## Question

I model a semiconductor channel that is $N=1$ to $5$ layers thick and buried in an oxide of lower permittivity. Treated as a dielectric slab, with the carriers in its midplane, it should have a screening function that depends on wave number, and each carrier should acquire an image self-energy. How are the two derived, and how do they change with $N$? I would like two derivations by different methods, so that one checks the other.

## Answer

### Definitions and result

The slab fills $|z|<d/2$ and has relative permittivity $\varepsilon$. Both half-spaces outside have relative permittivity $\kappa$. Both constants are positive, and

$$b=\frac{\varepsilon-\kappa}{\varepsilon+\kappa},\qquad |b|<1 .$$

I use SI units; replacing $e^2/4\pi\varepsilon_0$ by $e^2$ turns the energies below into their Gaussian form.

A point charge $Q$ sits at the origin, in the midplane. Its potential is $\varphi(\rho,z)$, with in-plane Fourier transform $\varphi_q(z)=\int d^2\rho\,e^{-i\mathbf q\cdot\boldsymbol\rho}\varphi(\rho,z)$. The effective permittivity is defined by the potential in the midplane:

$$\varphi_q(0)=\frac{Q}{2\varepsilon_0\,q\,\epsilon_{\rm eff}(q)} .$$

The self-energy $U$ is the work of charging the carrier in the slab minus the same work in an unbounded medium $\varepsilon$. The difference comes from the induced potential $\varphi_{\rm ind}$, which is what remains of $\varphi$ after subtracting $Q/(4\pi\varepsilon_0\varepsilon r)$. Since $\varphi_{\rm ind}$ is proportional to the charge already present, integrating over the charging process gives a factor one half:

$$U=\tfrac12\,Q\,\varphi_{\rm ind}(0).$$

The results are

$$\boxed{\epsilon_{\rm eff}(q)=\varepsilon\,\frac{1-b\,e^{-qd}}{1+b\,e^{-qd}}}$$

$$\boxed{\epsilon_{\rm eff}(q)=\kappa+r_0q+O(q^2),\qquad r_0=\frac{d(\varepsilon^2-\kappa^2)}{2\varepsilon}}$$

$$\boxed{U=-\frac{e^2}{4\pi\varepsilon_0\,\varepsilon\,d}\ln(1-b)=\frac{e^2}{4\pi\varepsilon_0\,\varepsilon\,d}\ln\frac{\varepsilon+\kappa}{2\kappa}}$$

The last line holds for $Q=+e$ and $Q=-e$ alike, because $U$ contains $Q^2$. For $\varepsilon>\kappa$ it is positive.

### Route 1: image charges in real space

**One face.** Put a charge $Q$ at distance $h$ from a plane face, on the side with permittivity $\varepsilon$. Let $R_1$ be the distance from the charge and $R_2$ the distance from its mirror point. Try

$$\varphi=\frac{1}{4\pi\varepsilon_0\varepsilon}\left(\frac{Q}{R_1}+\frac{Q'}{R_2}\right)\ \text{(slab side)},\qquad
\varphi=\frac{1}{4\pi\varepsilon_0\kappa}\frac{Q''}{R_1}\ \text{(outer side)}.$$

On the face $R_1=R_2$, and the normal derivatives of $1/R_1$ and $1/R_2$ are opposite. Continuity of the potential and of the normal displacement therefore require

$$\frac{Q+Q'}{\varepsilon}=\frac{Q''}{\kappa},\qquad Q-Q'=Q'' .$$

The solution is $Q'=bQ$ and $Q''=(1-b)Q$. It does not depend on $h$.

**Two faces.** For the slab, place charges $b^{|m|}Q$ at $z=md$ for every integer $m$, and let them act in a medium $\varepsilon$:

$$\varphi(\rho,z)=\frac{Q}{4\pi\varepsilon_0\varepsilon}\sum_{m=-\infty}^{\infty}\frac{b^{|m|}}{\sqrt{\rho^2+(z-md)^2}},\qquad |z|\le \frac d2 .$$

To check the upper face, note that reflection in $z=d/2$ takes $z$ to $d-z$. A charge at $md$ with $m\le0$ thus has its mirror point at $(1-m)d$, and the one-face rule assigns that point the charge

$$b\cdot b^{|m|}Q=b^{\,1-m}Q .$$

This is the charge already placed there. As $m$ runs through $0,-1,-2,\dots$, the mirror points run through $d,2d,3d,\dots$, so every charge above the face is paired with one below it. The potential above the slab is that of the charges $(1-b)b^{|m|}Q$ with $m\le0$, acting in a medium $\kappa$. Both interface conditions then hold at the upper face, and by the symmetry $z\to-z$ they hold at the lower face.

Within the slab the sum has one singular term, $m=0$, which is the real charge. The outer potentials have no singularity in their own regions. The potential vanishes at infinity, so by the uniqueness theorem of electrostatics it is the solution.

**Fourier transform.** The Lipschitz integral is

$$\int_0^\infty e^{-qh}J_0(q\rho)\,dq=\frac{1}{\sqrt{\rho^2+h^2}},\qquad h>0 .$$

The inverse transform of a radial function $g(q)$ is $\frac{1}{2\pi}\int_0^\infty q\,g(q)J_0(q\rho)\,dq$. Hence $1/\sqrt{\rho^2+h^2}$ has the transform $2\pi e^{-qh}/q$, and the limit $h\to0$ covers the term $m=0$. With $h=|m|d$ at $z=0$,

$$\varphi_q(0)=\frac{Q}{2\varepsilon_0\varepsilon q}\left[1+2\sum_{m=1}^{\infty}\left(b\,e^{-qd}\right)^m\right]
=\frac{Q}{2\varepsilon_0\varepsilon q}\,\frac{1+b\,e^{-qd}}{1-b\,e^{-qd}} .$$

Comparison with the definition of $\epsilon_{\rm eff}$ gives the first boxed result.

**Small $q$.** Expand the bracket to first order, using $\sum_{m\ge1} b^m=b/(1-b)$ and $\sum_{m\ge1} m\,b^m=b/(1-b)^2$:

$$\frac{\varepsilon}{\epsilon_{\rm eff}(q)}=\frac{1+b}{1-b}-\frac{2b}{(1-b)^2}\,qd+O(q^2).$$

Inverting this series gives

$$\epsilon_{\rm eff}(q)=\varepsilon\,\frac{1-b}{1+b}+\frac{2\varepsilon b}{(1+b)^2}\,qd+O(q^2).$$

Since $1-b=2\kappa/(\varepsilon+\kappa)$ and $1+b=2\varepsilon/(\varepsilon+\kappa)$, the constant term is $\kappa$. The linear coefficient is

$$2\varepsilon d\,\frac{\varepsilon-\kappa}{\varepsilon+\kappa}\,\frac{(\varepsilon+\kappa)^2}{4\varepsilon^2}=\frac{d(\varepsilon^2-\kappa^2)}{2\varepsilon}=r_0 .$$

**Self-energy.** At the position of the carrier, the induced potential is the sum over the images with $m\ne0$. Those at $+md$ and $-md$ contribute equally, so

$$U=\frac12\,\frac{e^2}{4\pi\varepsilon_0\varepsilon}\;2\sum_{m=1}^{\infty}\frac{b^m}{md}
=-\frac{e^2}{4\pi\varepsilon_0\varepsilon d}\ln(1-b).$$

### Route 2: a boundary-value problem for each wave number

This route uses no images and no series of reflections.

**Equation and boundary conditions.** Inside the slab, Poisson's equation for one in-plane wave number is

$$\left(\frac{d^2}{dz^2}-q^2\right)\varphi_q(z)=-\frac{Q}{\varepsilon_0\varepsilon}\,\delta(z).$$

Integration across $z=0$ shows that the slope jumps by $-Q/(\varepsilon_0\varepsilon)$. The potential is even in $z$, so half of the jump lies on each side:

$$\varphi_q'(0^+)=-\frac{Q}{2\varepsilon_0\varepsilon}.$$

For $z>d/2$ the decaying solution is proportional to $e^{-qz}$, whose slope is $-q$ times its value. Continuity of $\varphi_q$ and of the normal displacement turns this into a condition on the inner solution:

$$\varepsilon\,\varphi_q'(d/2)=-\kappa q\,\varphi_q(d/2).$$

**Solution.** Write $P=Q/(2\varepsilon_0\varepsilon q)$. The inner solution with the required slope at $0^+$ is

$$\varphi_q(z)=A\cosh qz-P\sinh qz,\qquad 0<z<\frac d2,$$

and $A=\varphi_q(0)$ is the quantity sought. Insert it into the condition at $d/2$, divide by $q\cosh(qd/2)$ and set $t=\tanh(qd/2)$:

$$\varepsilon(At-P)=-\kappa(A-Pt)\quad\Longrightarrow\quad A=P\,\frac{\varepsilon+\kappa t}{\kappa+\varepsilon t}.$$

By definition $\epsilon_{\rm eff}=\varepsilon P/A$, so

$$\epsilon_{\rm eff}(q)=\varepsilon\,\frac{\kappa+\varepsilon t}{\varepsilon+\kappa t}.$$

Substituting $t=(1-e^{-qd})/(1+e^{-qd})$ gives

$$\epsilon_{\rm eff}(q)=\varepsilon\,\frac{(\varepsilon+\kappa)-(\varepsilon-\kappa)e^{-qd}}{(\varepsilon+\kappa)+(\varepsilon-\kappa)e^{-qd}},$$

which is the first boxed result after division by $\varepsilon+\kappa$.

**Small $q$.** Subtracting $\kappa$ from the form in $t$ leaves

$$\epsilon_{\rm eff}(q)-\kappa=\frac{(\varepsilon^2-\kappa^2)\,t}{\varepsilon+\kappa t}.$$

With $t=qd/2+O(q^3)$, the leading term is $(\varepsilon^2-\kappa^2)qd/(2\varepsilon)=r_0q$. The same formula gives a bound. For $\varepsilon>\kappa$ and $q>0$, the denominator exceeds $\varepsilon$ and $t<qd/2$, so

$$\epsilon_{\rm eff}(q)<\kappa+r_0q .$$

The linear law therefore overestimates the screening of this slab at every nonzero wave number.

**Self-energy.** In an unbounded medium $\varepsilon$ the midplane potential is $P$, which is the limit $t\to1$ of $A$. The induced part is

$$A-P=P\,\frac{(\varepsilon-\kappa)(1-t)}{\kappa+\varepsilon t}.$$

Transforming back to $\rho=0$ and multiplying by $Q/2$, with $Q^2=e^2$, gives

$$U=\frac Q2\int_0^\infty\frac{q\,dq}{2\pi}\,(A-P)
=\frac{e^2}{8\pi\varepsilon_0\varepsilon}\int_0^\infty dq\,\frac{(\varepsilon-\kappa)(1-t)}{\kappa+\varepsilon t}.$$

Now take $t$ as the variable. From $dt=\frac d2(1-t^2)\,dq$,

$$\int_0^\infty dq\,\frac{(\varepsilon-\kappa)(1-t)}{\kappa+\varepsilon t}
=\frac2d\int_0^1\frac{(\varepsilon-\kappa)\,dt}{(1+t)(\kappa+\varepsilon t)}
=\frac2d\int_0^1\left[\frac{\varepsilon}{\kappa+\varepsilon t}-\frac1{1+t}\right]dt .$$

The last integral is $\ln[(\kappa+\varepsilon)/\kappa]-\ln2$. Therefore

$$U=\frac{e^2}{4\pi\varepsilon_0\varepsilon d}\ln\frac{\varepsilon+\kappa}{2\kappa},$$

and $1-b=2\kappa/(\varepsilon+\kappa)$ shows that this equals the result of Route 1.

### From one layer to five

Let each layer add a thickness $d_1$, so that $d=Nd_1$, and keep $\varepsilon$ and $\kappa$ independent of $N$. Then $r_0$ grows as $N$ and $U$ falls as $1/N$. Their product does not depend on thickness:

$$r_0U=\frac{e^2}{4\pi\varepsilon_0}\,\frac{\varepsilon^2-\kappa^2}{2\varepsilon^2}\,\ln\frac{\varepsilon+\kappa}{2\kappa}.$$

For a model channel I assume $d_1=$ 0.65 nm, $\varepsilon=$ 14 and $\kappa=$ 4, which give $b=$ 0.556. The last two columns compare the full function with the linear law at an assumed wave number $q=$ 0.1 nm⁻¹.

| $N$ | $d$ (nm) | $r_0$ (nm) | $U$ (meV) | $\epsilon_{\rm eff}(q)$ | $\kappa+r_0q$ |
|---|---|---|---|---|---|
| 1 | 0.65 | 4.18 | 128 | 4.41 | 4.42 |
| 2 | 1.30 | 8.36 | 64.2 | 4.82 | 4.84 |
| 3 | 1.95 | 12.5 | 42.8 | 5.22 | 5.25 |
| 4 | 2.60 | 16.7 | 32.1 | 5.60 | 5.67 |
| 5 | 3.25 | 20.9 | 25.7 | 5.98 | 6.09 |

These are values of the model, since they rest on the assumed parameters.

The full function bends away from the linear law at a smaller wave number for five layers than for one, and for five layers it levels off towards $\varepsilon$ while the linear law rises past it. The plot shows $\epsilon_{\rm eff}(q)$ and $\kappa+r_0q$ for $N=1$ and $N=5$, with $d_1=$ 0.65 nm, $\varepsilon=$ 14 and $\kappa=$ 4 held fixed.

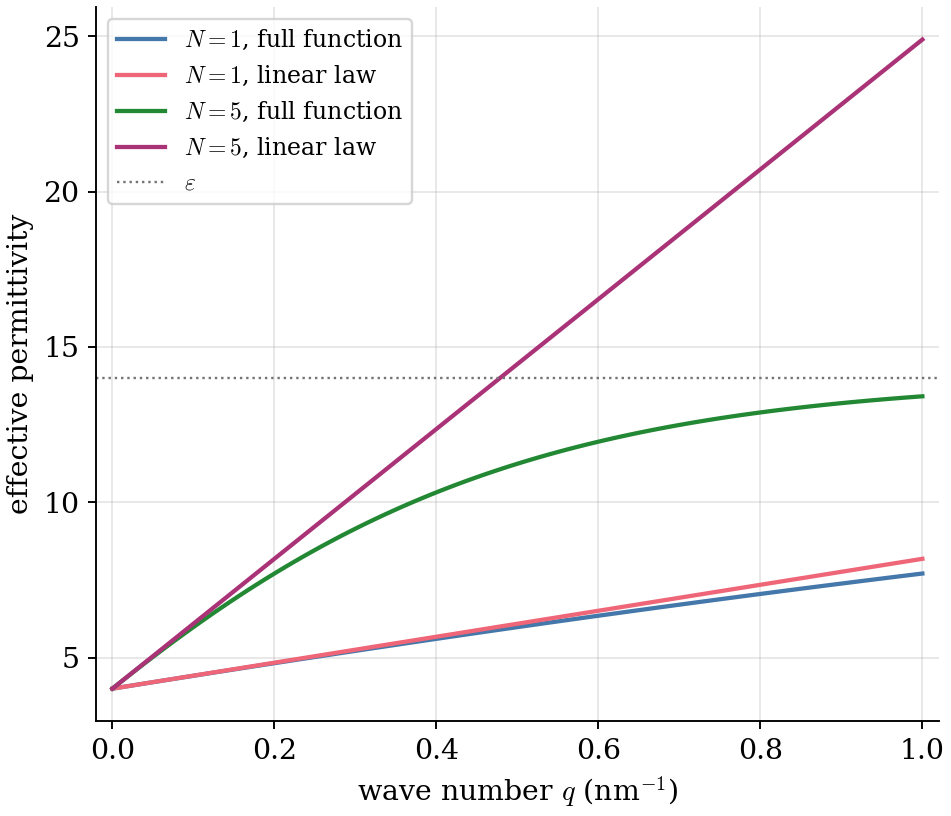

### What an electron–hole pair feels

A distant electron and hole each carry the self-energy $U$, so the images raise the energy of a free pair by $2U$. At a finite in-plane separation $\rho$, the images also change the attraction between the two carriers. The total image contribution to the pair energy is

$$\Delta(\rho)=2U-\frac{e^2}{4\pi\varepsilon_0\varepsilon}\,2\sum_{m=1}^{\infty}\frac{b^m}{\sqrt{\rho^2+m^2d^2}}
=\frac{2e^2}{4\pi\varepsilon_0\varepsilon}\sum_{m=1}^{\infty}b^m\left[\frac1{md}-\frac1{\sqrt{\rho^2+m^2d^2}}\right].$$

It vanishes at $\rho=0$ and tends to $2U$ as $\rho\to\infty$. For $\varepsilon>\kappa$ every term is positive at finite $\rho>0$, so $0<\Delta(\rho)<2U$. The self-energies and the extra attraction thus cancel in part at finite separation, and they cancel completely for coincident point charges.

At an assumed separation of 1.5 nm, the model gives $\Delta=$ 128 meV for one layer, against $2U=$ 257 meV. For five layers it gives $\Delta=$ 3.54 meV, against $2U=$ 51.3 meV.

### What each route assumes

**Both routes** assume:

- a static, linear, local and isotropic response, with constant $\varepsilon>0$ in the slab and constant $\kappa>0$ outside;
- sharp, parallel, laterally unbounded faces without free charge, and the same medium filling both half-spaces;
- carriers that are point charges in the midplane, with no spread along $z$;
- a self-energy counted from the unbounded medium $\varepsilon$.

The linear law further assumes that $q$ is small enough to drop the terms of order $q^2$. The scaling with $N$ assumes that $\varepsilon$ does not change with thickness.

**Route 1** relies on the uniqueness theorem to identify the image potential with the solution. It needs $|b|<1$, which follows from positive permittivities and makes the image sums converge. The central position of the charge enters through the equal spacing $d$ of the images.

**Route 2** relies on translational symmetry in the plane, which separates the wave numbers. The central position enters through the evenness of $\varphi_q(z)$, which fixes the slope at $0^+$. The route needs $\kappa+\varepsilon t\neq0$, which positive permittivities guarantee. Its self-energy integral converges because the integrand is finite at $q=0$ and decays as $e^{-qd}$ at large $q$.